Brillouin oscillations in picosecond ultrasonics: two derivations of the frequency

1. The setting and the result

In picosecond ultrasonics a pump light pulse launches a strain pulse into a film, and a probe light pulse measures the reflectance after a chosen delay. While the strain pulse travels through a transparent film, the reflectance oscillates with the delay. This is the Brillouin oscillation, and its frequency is

f = 2 n v cos θ / λ.   (1)

Here λ is the vacuum wavelength of the probe, n the refractive index of the film at that wavelength, v the speed of the strain pulse, and θ the angle between the probe and the surface normal inside the film. Equation (1) holds to leading order in the ratio of v to the speed of light in the film.

We derive it twice. Route A holds the strain still, solves the optical wave equation at each instant, and follows the phase of the reflection as the pulse advances. Route B lets the pulse move, finds the frequency of the light it reflects from a symmetry, and beats that light against the surface reflection. Neither route uses a result of the other.

The z axis points into the film, whose surface is the plane z = 0. The medium above has index 1. The film is non-magnetic, uniform and optically isotropic when unstrained, with a real index n > 1. To begin with, no light returns from its far side. The probe is a plane wave of angular frequency ω = 2πc/λ, where c is the speed of light in vacuum, and x–z is its plane of incidence. Fields are complex with the time factor exp(−iωt), so exp(+ikz) travels into the film.

Let k₀ = 2π/λ, and let θ₀ be the angle of incidence outside the film. The components of the wave vector are

kₓ = k₀ sin θ₀ = n k₀ sin θ,
kₐ = k₀ cos θ₀,
k = n k₀ cos θ = k₀ √(n² − sin²θ₀).   (2)

The first line is Snell's law: the component along the surface is the same on both sides. The normal component is kₐ above the surface and k in the film.

The strain pulse is longitudinal, is uniform along x and y, and moves into the film without changing shape:

η(z, t) = g(z − vt).   (3)

The strain η is positive for expansion, and the profile g vanishes outside a finite interval. We consider times at which the whole pulse is inside the film. The material on both sides of it is then unstrained and at rest, and so is the surface, whose resting position defines z = 0. Other effects of the pump, such as heating, are left out of the model.

2. Route A: weak scattering from a frozen strain profile

Step 1. Write the wave equation.

Take s polarisation, with the electric field along y. Let the strain change the relative permittivity for this field by

δε = P η,

where P is a constant photoelastic coefficient. The permittivity ε is then 1 above the surface and n² + δε in the film. We freeze the strain: t is treated as a parameter that fixes the position of the pulse, and the time derivatives of ε and of the field amplitude are dropped. For a field E(z) exp[i(kₓx − ωt)], Maxwell's equations reduce to

E″ + (k₀² ε − kₓ²) E = 0,   (4)

where a prime means d/dz. Both E and E′ are continuous at every interface.

Step 2. Solve it without strain.

For an incident wave of unit amplitude the solution is

E₀ = exp(ikₐz) + r₀ exp(−ikₐz) for z < 0,
E₀ = a exp(ikz) for z > 0.

Continuity at the surface requires 1 + r₀ = a and kₐ(1 − r₀) = k a. These give the Fresnel coefficients

r₀ = (kₐ − k)/(kₐ + k),   a = 2kₐ/(kₐ + k).   (5)

Since n > 1, k exceeds kₐ, and r₀ is negative and not zero.

Step 3. Relate the change in reflection to the strain.

With the pulse present, the field E has the same form above the surface, with r = r₀ + δr in place of r₀. Beyond the pulse it is again a multiple of exp(ikz). Form the combination

W = E₀E′ − E E₀′,

whose derivative is E₀E″ − E E₀″. Insert equation (4) for each field. Everything cancels except the term that contains the strain:

W′ = −k₀² δε E₀ E.   (6)

Beyond the pulse the two fields are proportional to each other, so W = 0 there. Above the surface, inserting the two fields gives W = −2ikₐ δr. Integrating equation (6) from the surface to a point beyond the pulse therefore gives 2ikₐ δr on the left, and

δr = [i k₀²/(2kₐ)] ∫ δε E₀ E dz.   (7)

No expansion in the strain has been made so far.

Step 4. Keep the first order in the strain.

The integrand already contains one factor δε, so to first order we may replace E by E₀. This is the first Born approximation. In the film E₀² = a² exp(2ikz), and equation (5) gives a²/kₐ = (1 − r₀²)/k. Hence

δr = (1 − r₀²) [i k₀² P/(2k)] ∫ η(z, t) exp(2ikz) dz.   (8)

Each slice of strained material contributes in proportion to its strain. The factor exp(2ikz) is the phase of the trip down to the slice and back, and 1 − r₀² is the product of the two transmission coefficients of the surface.

Step 5. Let the pulse advance.

Insert equation (3) and substitute u = z − vt. Because the pulse lies wholly inside the film, the integral covers all of g at every time considered. Define the Fourier transform of the profile as

G(q) = ∫ g(u) exp(iqu) du.

The time dependence then comes out of the integral as a single factor:

δr = (1 − r₀²) [i k₀² P/(2k)] G(2k) exp(2ikvt).   (9)

The change δr keeps its magnitude and turns in the complex plane at the angular rate 2kv.

Step 6. Form the reflectance.

The reflectance is R = |r₀ + δr|², and its unstrained value is R₀ = |r₀|². To first order the relative change is 2 Re(δr/r₀), so

ΔR/R₀ = A cos(2kvt + φ),
A = (1 − r₀²) k₀² |P G(2k)| / (|r₀| k),   (10)

where φ is the argument of the complex number iP G(2k)/r₀. The frequency is 2kv/(2π). With k = 2πn cos θ/λ from equation (2),

f = kv/π = 2 n v cos θ / λ,

which is equation (1).

The pulse shape and the photoelastic coefficient enter A and φ, and they drop out of f. The probe responds to the Fourier component of the strain at the wave number 2k, whose wavelength is

Λ = π/k = λ/(2n cos θ).

One period of the signal is the time the pulse needs to travel the distance Λ. If P G(2k) = 0, there is no oscillation at first order.

Step 7. Add a substrate, or absorption.

Let the film lie on a stack of plane, isotropic layers at rest. Below the last interface E and E₀ are both purely transmitted waves, so W vanishes there. Equation (7) still holds, with r₀ now the reflection coefficient of the whole stack. In the film the unstrained field becomes a exp(ikz) + b exp(−ikz), with constants a and b set by the stack. The first-order integral is then

∫ η E₀² dz = a² G(2k) exp(2ikvt) + 2ab G(0) + b² G(−2k) exp(−2ikvt).

The middle term is constant, and the other two oscillate at the frequency f. While the pulse is inside the film, the substrate thus changes the amplitude and phase and can add an offset, but it leaves the frequency unchanged.

For a thick absorbing film, replace n by n + iκ, with extinction coefficient κ > 0, and take the root in equation (2) with Im k > 0. No step up to equation (9) required k to be real. The factor exp(2ikvt) now describes an oscillation of frequency v Re(k)/π whose amplitude decays at the rate 2v Im(k). At normal incidence the frequency is still 2nv/λ, and the decay rate is 4πκv/λ.

3. Route B: the Doppler shift from a symmetry

Step 1. Find what the reflection conserves.

Return to the transparent film, and consider first the pulse in an unbounded medium. We assume that the optical response is linear in the light field and depends on z and t through the combination z − vt. The strength of the disturbance and the polarisation of the probe are left open.

For any time interval τ, the combined shift

z → z + vτ,   t → t + τ

leaves z − vt unchanged. It therefore leaves Maxwell's equations for this medium unchanged. Under the same shift the incident wave exp[i(kₓx + kz − ωt)] is multiplied by the constant

exp[−i(ω − kv)τ].

The reflected field is the linear response to the incident wave. Shifting the incident wave shifts the response, by the symmetry. Multiplying the incident wave by a constant multiplies the response by that constant, by linearity. For our incident wave these two operations are the same, so the shift must multiply the reflected field by the same constant. The same argument for a shift along x shows that the reflected field has the same kₓ as the incident one.

Step 2. Apply this to the reflected wave.

On the surface side of the pulse the film is unstrained, so the reflected field there consists of plane waves

exp[i(kₓx − kᵣz − ωᵣt)],

with kᵣ > 0 for travel toward the surface. The combined shift multiplies such a wave by exp[−i(ωᵣ + kᵣv)τ]. The two constants agree for every τ if ωᵣ + kᵣv = ω − kv. Writing Ω = ω − ωᵣ for the drop in frequency, we have

Ω = v (k + kᵣ).   (11)

The light reflected from the receding pulse is shifted to a lower frequency. The normal component of its wave vector changes by k + kᵣ, and Ω is the angular frequency of a sound wave of speed v with that wave number.

Step 3. Solve for the shift.

Both light waves obey the dispersion relation of the unstrained film. Taking the same index n at ω and at ωᵣ,

k² + kₓ² = n²ω²/c²,
kᵣ² + kₓ² = n²ωᵣ²/c².   (12)

Subtract the second line from the first and factorise:

(k − kᵣ)(k + kᵣ) = (n²/c²) Ω (2ω − Ω).

Replace the first factor Ω on the right by v(k + kᵣ), and divide by the positive number k + kᵣ:

k − kᵣ = (n²v/c²)(2ω − Ω).

Now write k + kᵣ as 2k − (k − kᵣ) in equation (11), and introduce

β = nv/c,

the speed of the pulse divided by the phase velocity of light in the film, with β < 1. The result is

Ω = 2kv − β²(2ω − Ω).

This equation is linear in Ω, so there is a single reflected frequency. With kv = βω cos θ it reads

Ω = 2βω (cos θ − β)/(1 − β²).   (13)

Putting this back into equation (11) gives

kᵣ = (nω/c) [(1 + β²) cos θ − 2β]/(1 − β²).

The premise kᵣ > 0 is therefore met when cos θ > 2β/(1 + β²).

Step 4. Beat the two reflections.

Now restore the surface. It is at rest, so it changes neither the frequency nor kₓ of a wave that it reflects or transmits. Two waves leave the film: the surface reflection, with amplitude r₀ and frequency ω, and the wave returned by the pulse, with some constant amplitude C and frequency ωᵣ. We omit waves that make further round trips between the surface and the pulse. In the plane of the surface the outgoing field is

[r₀ + C exp(iΩt)] exp[i(kₓx − ωt)].

Take its squared modulus as the signal:

R(t) = |r₀|² + |C|² + 2|r₀C| cos(Ωt + ψ),   (14)

where ψ is the argument of C/r₀. Provided that neither r₀ nor C vanishes, the signal oscillates at f_B = Ω/(2π). Since βω/(2π) = nv/λ, equation (13) gives

f_B = (2nv/λ)(cos θ − β)/(1 − β²).   (15)

Step 5. Take the limit of a slow pulse.

To leading order in β, equation (15) becomes

f = 2 n v cos θ / λ,

which is again equation (1). The relative difference between the two expressions is

f_B/f − 1 = −β(1 − β cos θ)/[(1 − β²) cos θ],   (16)

or −β/cos θ to first order. For a probe that enters from a medium of index 1, Snell's law gives cos θ ≥ √(1 − 1/n²). The size of the first-order correction is thus at most β/√(1 − 1/n²) at any external angle.

For a pulse that travels toward the surface, v and β change sign. The light is then shifted upward, and because the beat frequency is |Ω|/(2π), the leading result is the same.

Step 6. Decide which index enters.

If the index depends on the optical frequency, equation (11) still holds, because its derivation did not use equation (12). To first order in Ω, kᵣ = k − Ω ∂k/∂ω, with the derivative taken at fixed kₓ. Differentiating the first line of equation (12) gives ∂k/∂ω = n_g/(c cos θ), where n_g = n + ω dn/dω is the group index. Solving equation (11) then gives

Ω ≈ 2kv / [1 + n_g v/(c cos θ)].   (17)

The index in equation (1) is therefore the phase index. The group index appears in the first-order correction, which becomes −n_g v/(c cos θ).

4. What each route assumes

Premises common to both routes

The film and the pulse are uniform along the surface, and the pulse moves along the normal. This conserves kₓ and makes the normal component k, and with it cos θ, the quantity that sets the frequency.

The unstrained film is isotropic and uniform in depth, and v is constant. The pulse is wholly inside the film, and the interfaces are at rest. These premises make the phase of the signal a linear function of time.

The probe does not alter the strain or the optical constants. A static reflection with r₀ ≠ 0 is present as a phase reference. Without it, the squared modulus of the wave returned by the pulse would be constant in both equation (9) and equation (14).

Both routes treat a probe of one frequency. To apply them to a pulsed probe, assume that it lasts much longer than the optical round trip to the strain pulse, and that its spectrum is narrow enough for one R(t) to serve for all its components. The reading at delay T is then the average of R(t) weighted by the probe intensity. For a Gaussian intensity profile of root-mean-square duration σ, this average turns cos(2πft + φ) into

exp[−(2πfσ)²/2] cos(2πfT + φ).

The duration of the probe reduces the amplitude and leaves the frequency unchanged.

Further premises of Route A

The strain is frozen while the light crosses it. This removes the frequency shift from the wave equation, so the outgoing and returning waves share the same k. Setting kᵣ = k in equation (11) gives Ω = 2kv, the result of Route A. Equation (16) is therefore the error that freezing makes in the frequency, for a film without optical dispersion.

The scattering is weak, so that E may be replaced by E₀ inside the pulse. The permittivity change is local and proportional to the strain. The wave equation (4) was written for s polarisation.

With these premises Route A supplies the amplitude, the phase and the condition P G(2k) ≠ 0 for a signal, and it extends to a substrate and to absorption. It also permits a weaker premise about the pulse shape. Equation (8) involves a single Fourier component of the strain, so it is enough that this component travels at constant speed. In that case v is the phase velocity of sound at the wave number 2k.

Further premises of Route B

The whole disturbance moves rigidly, because the symmetry requires the optical response to depend on z − vt. The film is transparent, and cos θ > 2β/(1 + β²). Equation (15) takes the same index at both optical frequencies, a premise that equation (17) relaxes. The signal (14) keeps the first return from the pulse, and C ≠ 0 is assumed rather than derived.

The frequency shift (13) needs no photoelastic law, no weak scattering and no frozen strain. It holds for p polarisation as well as for s, since both obey equation (12) in the unstrained film. In return, Route B leaves the amplitude and phase of the oscillation undetermined.

5. A model SiN film probed at 515 nm

Take a model of a silicon nitride (SiN) film, assumed transparent, with an assumed index n = 2.0, an assumed longitudinal sound speed v = 10 km/s and an assumed thickness d = 1000 nm. Reflection of light from the substrate is left out. The numbers that follow belong to this model.

At λ = 515 nm, equations (1) and (2) give:

θ₀ (°) | θ (°) | f (GHz) | period (ps) | Λ (nm)
0 | 0 | 77.7 | 12.9 | 129
30 | 14.5 | 75.2 | 13.3 | 133
45 | 20.7 | 72.7 | 13.8 | 138
60 | 25.7 | 70.0 | 14.3 | 143

Because refraction keeps θ below θ₀, the frequency falls by just 9.9 percent between normal incidence and θ₀ = 60°. The pulse crosses the film in d/v = 100 ps, a time that spans 7.8 periods at normal incidence.

The frequency f from equation (1) is plotted against the external angle θ₀ for n = 2.0, v = 10 km/s and λ = 515 nm. It falls from 77.7 GHz at normal incidence and levels off at 67.3 GHz toward grazing incidence, where cos θ reaches its lower bound √(1 − 1/n²). The second curve ignores refraction by putting θ₀ in place of θ, and it falls all the way to zero.

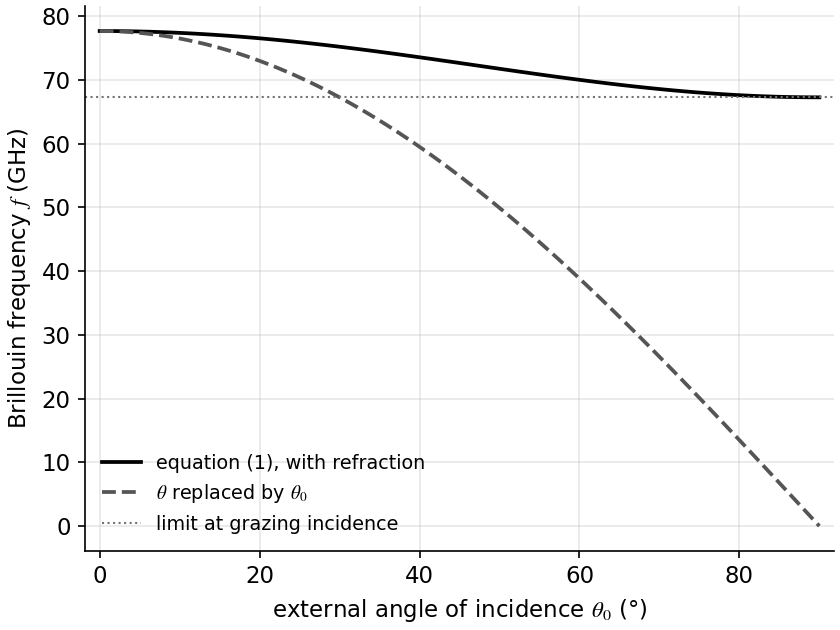

The frozen-strain premise. The model has β = 6.67 × 10⁻⁵. At θ₀ = 45°, equation (15) lies below equation (1) by 5.18 MHz, a fraction 7.13 × 10⁻⁵ of the frequency. With an assumed group index n_g = 2.1, equation (17) changes this fraction to 7.49 × 10⁻⁵.

The probe duration. Assume σ = 0.2 ps. At normal incidence the optical round trip through the whole film takes 2nd/c = 13.3 fs, less than a tenth of σ. The averaging multiplies the amplitude by 0.995.

The weak-scattering premise. Assume a rectangular pulse centred at z = vt, with strain η₀ = 10⁻⁴ and width w = 20 nm, and assume P = 2. Then G(2k) = η₀ sin(kw)/k, and equation (10) becomes

ΔR/R₀ = B sin(2kvt),
B = −(1 − r₀²) P η₀ sin(kw)/(r₀ n² cos²θ).   (18)

For s polarisation at θ₀ = 45°, B = 4.44 × 10⁻⁵.

This frozen pulse is also a uniform layer with normal wave number k₁ = √(k² + k₀²Pη₀). The Airy formula for a plane layer, applied to the pulse and then to the material above it, gives the reflection to all orders in the strain:

ρ₁ = (k − k₁)/(k + k₁),
ρ = ρ₁ exp[2ik(vt − w/2)] [1 − exp(2ik₁w)]/[1 − ρ₁² exp(2ik₁w)],
r = (r₀ + ρ)/(1 + r₀ρ).   (19)

At the crest 2kvt = 5π/2, the change in reflectance from equation (19) differs from equation (18) by a fraction 3.4 × 10⁻⁶ of B. Time enters equation (19) through the factor exp(2ikvt) alone. For this frozen pulse the higher orders in the strain therefore change the waveform, while the signal still repeats with the period λ/(2nv cos θ).